Dear colleague,

The condensation temperature of nitrogen on edge dislocations in niobium rests on a pressure field calculated for an elastically isotropic crystal. Here I drop isotropy and keep the rest: linear elasticity, a straight edge dislocation, independent solutes, and nitrogen modelled as a pure dilatation centre.

## The result and where isotropy enters

Let $x$ point along the Burgers vector, let the extra half-plane lie at $y>0$, and measure $\theta$ from $x$. A solute with relaxation volume $\Delta V>0$ has the energy

$$U=\frac{A\sin\theta}{r},\qquad A=\frac{\mu b\,\Delta V(1+\nu)}{3\pi(1-\nu)} .$$

Interstitial sites hold at most one solute each, so their occupancy $c$ obeys $c/(1-c)=[c_0/(1-c_0)]\,e^{-U/k_BT}$, where $c_0$ is the occupancy far away. A core site with $U=-U_b$ is half full at

$$T_c=\frac{U_b}{k_B\ln[(1-c_0)/c_0]},$$

which tends to $U_b/[k_B\ln(1/c_0)]$ for $c_0\to0$. Below $T_c$ the site fills further.

The occupancy law does not use isotropy. Nor does $U=-K\Delta V\,e$, where $e$ is the dilatation at the solute and $K=(C_{11}+2C_{12})/3$; this holds in any cubic host. Isotropy enters through the dislocation's dilatation,

$$e_0=-\frac{b(1-2\nu)}{2\pi(1-\nu)}\frac{\sin\theta}{r}.$$

## The first correction

Define $H=C_{11}-C_{12}-2C_{44}$, which vanishes for an isotropic crystal. As reference I take the Voigt moduli $\mu=C_{44}+H/5$ and $\lambda=C_{12}+H/5$, with $\nu=\lambda/[2(\lambda+\mu)]$. They leave $K$ unchanged, and the remainder $\delta C$ of the stiffness is proportional to $H$.

Take a plane wave of the strain field with wavevector $\mathbf q=q\,\mathbf n$ at angle $\psi$ to $x$, and let $\mathbf t=d\mathbf n/d\psi$. Equilibrium makes the in-plane stress proportional to $t_it_j$. Hooke's law in plane strain then gives

$$\varepsilon^0_{ij}=\frac{e_0(\mathbf q)}{1-2\nu}\left[(1-\nu)t_it_j-\nu n_in_j\right],\qquad e_0(\mathbf q)\propto\frac{\sin\psi}{q}.$$

The Burgers vector is fixed, so the added strain comes from a continuous displacement. To first order in $H$, the divergence of the force balance reads

$$(\lambda+2\mu)\nabla^2e_1=-\partial_i\partial_j(\delta C\,\varepsilon^0)_{ij}.$$

With $p$ running over the cube axes, this gives

$$\frac{e_1(\mathbf q)}{e_0(\mathbf q)}=-\eta\,g(\psi),\qquad \eta=\frac{H}{(\lambda+2\mu)(1-2\nu)},$$

$$g=\sum_p n_p^2s_p,\qquad s_p=(1-\nu)t_p^2-\nu n_p^2-\frac{1-4\nu}{5}.$$

Now choose the dislocation: Burgers vector along $[111]$, glide-plane normal $[1\bar10]$, line along $[11\bar2]$. Then $n_{1,2}=\cos\psi/\sqrt3\pm\sin\psi/\sqrt2$ and $n_3=\cos\psi/\sqrt3$, and the sum becomes

$$g=-\frac{1-4\nu}{80}+\frac{\nu}{12}\cos2\psi+\frac{7}{48}\cos4\psi .$$

To return to real space, write $R=e(\mathbf q)/e_0(\mathbf q)$. The radial integral $\int_0^\infty\sin(qr\cos(\psi-\theta))\,dq$, taken with a vanishing convergence factor, equals $1/[r\cos(\psi-\theta)]$. Hence

$$U=\frac{A}{r}\,\frac{1}{2\pi}\,\mathrm{P}\!\!\int_0^{2\pi}\frac{R(\psi)\sin\psi}{\cos(\psi-\theta)}\,d\psi ,$$

where P denotes the principal value. Under this integral, $1$ becomes $\sin\theta$, $\cos2\psi$ becomes $-(\sin\theta+\sin3\theta)/2$, and $\cos4\psi$ becomes $(\sin3\theta+\sin5\theta)/2$. With $R=1-\eta g$,

$$U=\frac Ar\left\{\sin\theta+\eta\left[\frac{1-4\nu}{80}\sin\theta+\frac{\nu}{24}(\sin\theta+\sin3\theta)-\frac{7}{96}(\sin3\theta+\sin5\theta)\right]\right\}.$$

Directly below the half-plane, at $\theta=-\pi/2$, the last two brackets vanish. What remains there is the factor $1+\eta(1-4\nu)/80$.

## Its size in niobium

The room-temperature constants listed by D. N. Blaschke are $C_{11}$ = 246.5 GPa, $C_{12}$ = 134.5 GPa and $C_{44}$ = 28.73 GPa. I keep them at all temperatures. They give $\mu$ = 39.6 GPa, $\nu$ = 0.393 and $\eta$ = 1.13.

Since $\eta$ exceeds one, the first-order result needs a check. Without expanding in $H$, the force balance contains the matrix $C_{ijkl}n_jn_l$, which in cube axes is a diagonal matrix plus a multiple of $n_in_k$. The Sherman–Morrison formula inverts it and gives

$$R=1-\frac{H\sum_p n_p^2s_p/D_p}{(1-2\nu)\left[1+(C_{12}+C_{44})\sum_p n_p^2/D_p\right]},\qquad D_p=C_{44}+Hn_p^2 .$$

Write $U=-(A/r)\,d(\delta)$, with $\delta=\theta+\pi/2$ the angle from the point directly below the half-plane. The depth factor $d$ is then:

| $\delta$ | isotropic | first order | full anisotropy |
|---|---|---|---|
| $0$ | 1.000 | 0.992 | 0.947 |
| $\pi/12$ | 0.966 | 1.000 | 0.952 |
| $\pi/6$ | 0.866 | 0.947 | 0.899 |
| $\pi/3$ | 0.500 | 0.400 | 0.378 |

Directly below the half-plane, the first correction changes the binding by −0.81 percent. Full anisotropy changes it by −5.3 percent, so at this point the higher orders outweigh the first.

The shape of the well changes more. At $\delta=\pi/6$ the binding is stronger than in the isotropic formula, and at $\delta=\pi/3$ it is weaker; both anisotropic columns agree on this. In both columns the site at $\pi/12$ is also deeper than the one at $0$. Since $d$ is even in $\delta$, the single minimum at fixed $r$ has split into two, one on each side of the half-plane's continuation.

The angle $\delta$ is varied here at fixed $r$, with the elastic constants of niobium given above; the curves show the isotropic and first-order depth factors, and the points are the fully anisotropic values from the table, mirrored because $d$ is even. The first-order curve has a maximum of $d$, and so a minimum of the energy, on each side of $\delta=0$, and it drops below the isotropic curve at larger angles. The fully anisotropic points lie somewhat lower than the first-order curve but follow its shape.

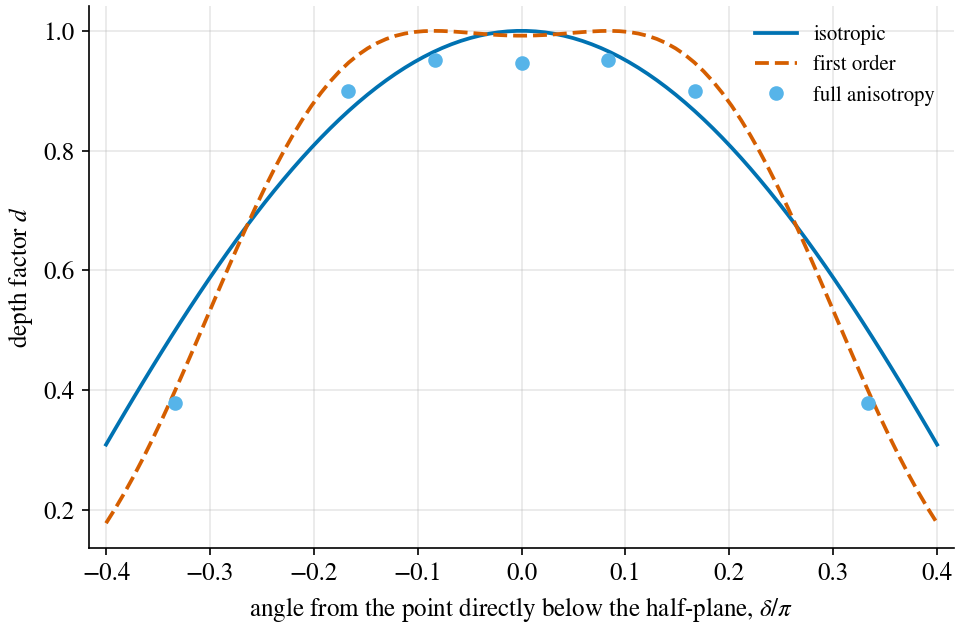

## What this does to the condensation temperature

At fixed $r$, $\Delta V$ and $c_0$, $T_c$ is proportional to $d$. The percentages above therefore apply to $T_c$ without any knowledge of $\Delta V$ or of the nitrogen content.

For a scale in kelvin I use a model with assumed values $b$ = 0.29 nm and $\Delta V$ = 0.01 nm³. It also assumes a core site at $r=b$, with linear elasticity extended to that distance, and three interstitial sites per niobium atom. For a nitrogen-to-niobium atomic ratio of 3 × 10⁻⁴, $c_0$ is one third of that ratio. The isotropic formula then gives, for the site directly below,

- $U_b$ = 0.602 eV,
- $T_c$ = 759 K.

For the same site, the first correction gives 753 K and full anisotropy gives 719 K. If the core site sits at $\delta=\pi/12$ instead, full anisotropy gives 722 K.

This matters if you invert a measured $T_c$ to obtain $\Delta V$. Suppose the site lies directly below the half-plane and you use the isotropic formula with Voigt moduli. Within the stated premises you then recover 0.947 times the true relaxation volume, and dividing by this factor removes the error.